**Lecturer:** We want the frequency at which the sheaths and the bulk of a discharge resonate in series, and what that does to harmonics of the current. Conventions: $e>0$, $m$ is the electron mass, and a linear oscillating quantity is the real part of a complex amplitude times $e^{j\omega t}$. The fields are electrostatic. Electrons are cold and lose momentum at a constant rate $\nu$. Ions are immobile, with uniform density $n$, and electrons have the same density in the bulk. The sheaths contain no electrons. The plasma frequency is

$$\omega_{pe}=\sqrt{\frac{ne^2}{\varepsilon_0 m}}.$$

## Problem 1: The bulk as a circuit element

**Lecturer:** A flat bulk has length $L$ and area $A$. Find its impedance for small oscillations.

### Solution

**Student:** The bulk conducts. Why not call it a resistor?

**Lecturer:** Because electrons have inertia. Their linear equation of motion is $m(j\omega+\nu)v=-eE$, so the conduction current density is

$$-env=\frac{ne^2}{m(\nu+j\omega)}E .$$

Add the displacement current density $j\omega\varepsilon_0E$ and write the sum as $j\omega\varepsilon_0\varepsilon_pE$. Then

$$\varepsilon_p=1-\frac{\omega_{pe}^2}{\omega(\omega-j\nu)} .$$

The voltage is $EL$ and the current is $j\omega\varepsilon_0\varepsilon_pEA$. Hence

$$Z_b=\frac{L}{j\omega\varepsilon_0\varepsilon_pA}.$$

For $\nu=0$ and $\omega<\omega_{pe}$, $\varepsilon_p$ is negative, so $Z_b$ is a positive reactance: the bulk is inductive.

## Problem 2: The series resonance

**Lecturer:** Put two vacuum sheaths of total width $s$ in series with this bulk. Find the frequency at which the impedance vanishes for $\nu=0$.

### Solution

**Student:** Shouldn't the plasma simply resonate at $\omega_{pe}$?

**Lecturer:** Add the impedances. The sheaths contribute $s/(j\omega\varepsilon_0A)$, so

$$Z=\frac{1}{j\omega\varepsilon_0A}\left(s+\frac{L}{\varepsilon_p}\right).$$

The bracket vanishes when $\varepsilon_p=-L/s$. With $\nu=0$ this reads $1-\omega_{pe}^2/\omega^2=-L/s$, which gives

$$\boxed{\;\omega_r=\omega_{pe}\sqrt{\frac{s}{s+L}}\;}$$

At $\omega_{pe}$ itself $\varepsilon_p=0$, so the impedance diverges there. The series resonance lies below it, because $s<s+L$.

## Problem 3: Moving sheath edges and collisions

**Lecturer:** Now let the electron slab move by $\xi$ as a whole, away from electrode 1. The resting sheath widths are $s_1$ and $s_2$, with $s=s_1+s_2$. Hold the voltage between the flat electrodes at its resting value. Find the motion while both sheaths stay open.

### Solution

**Student:** This is my objection to Problem 2. You froze the sheath edges, but the electrons have to move.

**Lecturer:** So count the charge they uncover. The widths become $s_1+\xi$ and $s_2-\xi$. In each sheath Gauss's law gives $dE/dx=en/\varepsilon_0$. Let $E_b$ be the uniform bulk field. Integrating the field across the whole gap gives

$$\int E\,dx=E_b(s+L)+\frac{en}{2\varepsilon_0}\left[(s_2-\xi)^2-(s_1+\xi)^2\right].$$

The square bracket equals $s_2^2-s_1^2-2s\xi$. At rest $E_b=0$ and $\xi=0$, so holding the voltage fixed requires

$$E_b=\frac{en}{\varepsilon_0}\frac{s}{s+L}\,\xi .$$

Newton's law for the slab, $m\ddot\xi=-eE_b-m\nu\dot\xi$, becomes

$$\ddot\xi+\nu\dot\xi+\omega_r^2\xi=0 .$$

The moving edges return the same $\omega_r$. For $\nu<2\omega_r$ the slab rings at $\sqrt{\omega_r^2-\nu^2/4}$, with an amplitude proportional to $e^{-\nu t/2}$.

**Student:** The $\xi^2$ terms cancelled. Then where would harmonics come from?

**Lecturer:** In this flat gap, the sheaths produce none. Unequal areas change that.

## Problem 4: Harmonics from unequal areas

**Lecturer:** Let the current pass through cross-sections of area $S(r)$. The sheath edges have areas $S_1$ at the powered side and $S_2$ at the grounded side. For this problem, set the field at the sheath edges to zero and keep the number of bulk electrons fixed. Find the quadratic part of the sheath voltage.

### Solution

Let $Q$ be the ion charge in one sheath and $V(Q)$ the magnitude of its voltage. Extending the edge to add $dQ$ raises the field by $dQ/(\varepsilon_0S)$ at every position in the sheath, so

$$\frac{dV}{dQ}=\int_{\rm sheath}\frac{dr}{\varepsilon_0S(r)} .$$

The edge, of area $S_i$, moves by $dQ/(enS_i)$. Differentiating again gives

$$\frac{d^2V}{dQ^2}=\frac{1}{\varepsilon_0enS_i^2}.$$

**Student:** Both second derivatives are positive. Don't the two sheaths add?

**Lecturer:** Their voltages oppose each other around the circuit, and their charges change by $+q$ and $-q$. In $V_1-V_2$ the linear terms therefore add, while the quadratic terms subtract:

$$V^{(2)}=\frac{\beta}{2}q^2,\qquad \beta=\frac{1}{\varepsilon_0en}\left(\frac{1}{S_1^2}-\frac{1}{S_2^2}\right).$$

Equal edge areas give $\beta=0$; unequal ones do not.

**Student:** A square turns $\omega$ into $2\omega$. That is a long way from a high harmonic.

**Lecturer:** Once $q$ contains $2\omega$, its product with the fundamental contains $3\omega$, and so on. For components $q_1\cos\omega t$ and $q_{k-1}\cos(k-1)\omega t$ with $k\ge3$, the cross term in $V^{(2)}$ is

$$\beta q_1q_{k-1}\cos\omega t\cos(k-1)\omega t .$$

Its part at $k\omega$ has amplitude $\beta q_1q_{k-1}/2$. The sheaths thus act as a voltage source at successive harmonics.

## Problem 5: Amplification of a harmonic

**Lecturer:** Let the sheaths supply a harmonic voltage of given amplitude $V_k$ at angular frequency $\omega$. The generator supplies no voltage at this harmonic and has zero impedance there. Treat the response of sheaths and bulk as linear. By what factor $G$ does the current exceed the current that $V_k$ would drive through the sheath capacitance alone?

### Solution

The ratio of the two impedance magnitudes is

$$G=\left|\frac{s}{s+L/\varepsilon_p}\right| .$$

Insert $\varepsilon_p$ from Problem 1 and clear the fractions:

$$G(\omega)=\frac{s}{s+L}\left|\frac{\omega^2-\omega_{pe}^2-j\nu\omega}{\omega^2-\omega_r^2-j\nu\omega}\right| .$$

**Student:** A vanishing impedance would give infinite current. Are you hiding that?

**Lecturer:** Collisions keep it finite. At $\omega=\omega_r$ use $\omega_{pe}^2-\omega_r^2=\omega_r^2L/s$. Then

$$G(\omega_r)=\frac{\sqrt{(L\omega_r/\nu)^2+s^2}}{s+L}.$$

This exceeds 1 when $\nu<\omega_r/\sqrt{1+2s/L}$. As $\nu\to0$ it grows as $L\omega_r/[(s+L)\nu]$. That is the sense in which weak collisions give strong amplification: the current is large for a given harmonic voltage.

## Problem 6: An asymmetric argon reactor

**Lecturer:** An argon discharge is driven at 13.56 MHz and has electron density 5 × 10¹⁵ m⁻³. Model the reactor as two concentric spherical electrodes with the powered one inside. The assumed radii are 100 mm and 160 mm. The assumed mean sheath widths are 3 mm at the powered electrode and 1 mm at the grounded one, and the assumed collision rate is $\nu=$ 5 × 10⁷ s⁻¹. Find the resonance and the harmonic nearest to it.

### Solution

**Student:** Your formula was for flat plates. You can't just insert the radial widths.

**Lecturer:** Agreed, so return to the series circuit. The same total current crosses every sphere of area $S(r)=4\pi r^2$. A shell of thickness $dr$ contributes $dr/(j\omega\varepsilon_0S)$ in a sheath, and that amount divided by $\varepsilon_p$ in the bulk. Let $A=4\pi r_a^2$ be the powered area. The impedance of Problem 2 then returns with effective lengths

$$s=r_a^2\left[\frac1{r_a}-\frac1{r_a+s_p}+\frac1{r_b-s_g}-\frac1{r_b}\right],$$

$$L=r_a^2\left[\frac1{r_a+s_p}-\frac1{r_b-s_g}\right].$$

Here $r_a,r_b$ are the electrode radii and $s_p,s_g$ the radial sheath widths. The formulas for $\omega_r$ and $G$ carry over with these lengths.

The numbers follow in order:

- The effective lengths are $s=$ 3.31 mm and $L=$ 34.2 mm.
- The plasma frequency is $\omega_{pe}/2\pi=$ 635 MHz.
- The resonance is $\omega_r/2\pi=$ 189 MHz, or 13.9 times the driving frequency.
- The nearest harmonic is number 14, at 190 MHz.

**Student:** Does the collision rate move the resonance away from that harmonic?

**Lecturer:** By Problem 3's damped equation, whose characteristic polynomial is also the denominator of $G$, the ringing frequency is lower than $\omega_r$ by 0.022 percent. The nearest harmonic stays the same.

**Student:** And is the amplification really selective?

**Lecturer:** Evaluate $G$ at four harmonics:

- Number 1: $G=$ 1.00.
- Number 7: $G=$ 1.31.
- Number 14: $G=$ 20.3.
- Number 20: $G=$ 0.763.

For equal harmonic voltages, the one beside the resonance draws more than ten times the current that the sheath capacitance alone would pass. The sheath edges have an area ratio $S_2/S_1=$ 2.38, so $\beta\ne0$ and the quadratic source of Problem 4 is present.

**Student:** But you assumed the sheath widths. Change one and your special harmonic moves.

**Lecturer:** It does. Replace the powered sheath width by an assumed 4 mm and keep everything else. The resonance rises to 213 MHz, and the nearest harmonic becomes number 16. The harmonic number belongs to this model and its assumed widths. What carries over within the stated premises is the rule: compute $s$ and $L$ along the current path, then

$$\omega_r=\omega_{pe}\sqrt{\frac{s}{s+L}} .$$

Frequency, in multiples of the driving frequency, is varied across the two resonances, and $G$ is plotted for powered sheath widths of 3 mm and 4 mm. The electron density of 5 × 10¹⁵ m⁻³, $\nu=$ 5 × 10⁷ s⁻¹, the radii $r_a=$ 100 mm and $r_b=$ 160 mm, and $s_g=$ 1 mm are held fixed. The wider sheath moves the peak to a higher frequency, so the harmonic nearest to it changes from number 14 to number 16.

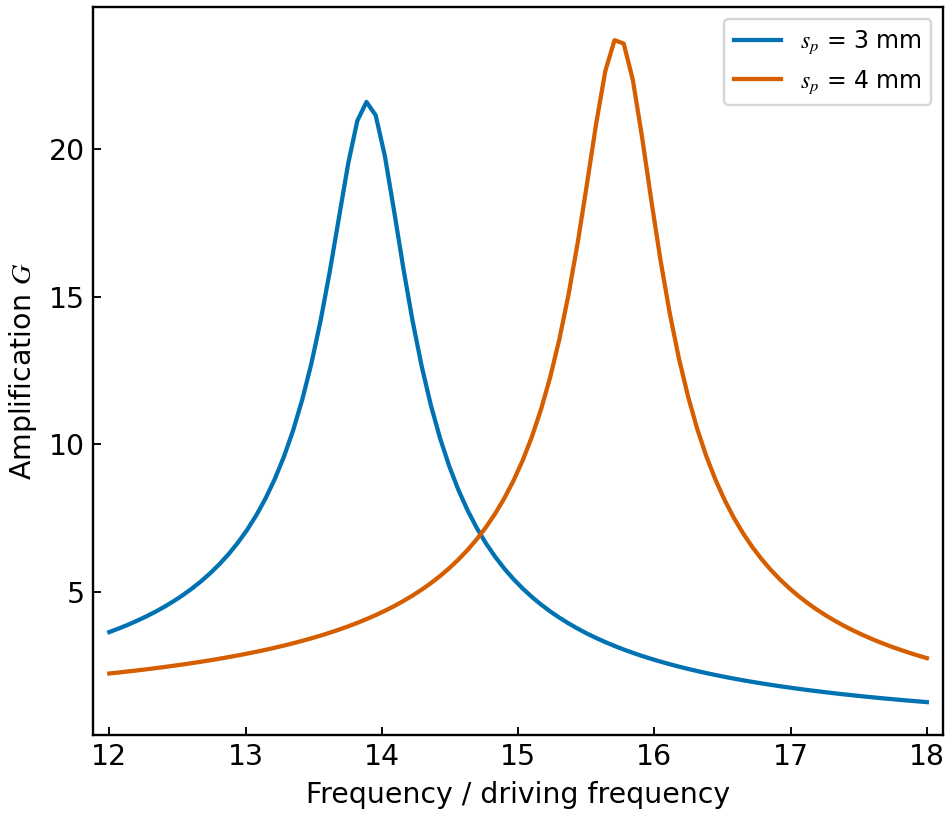

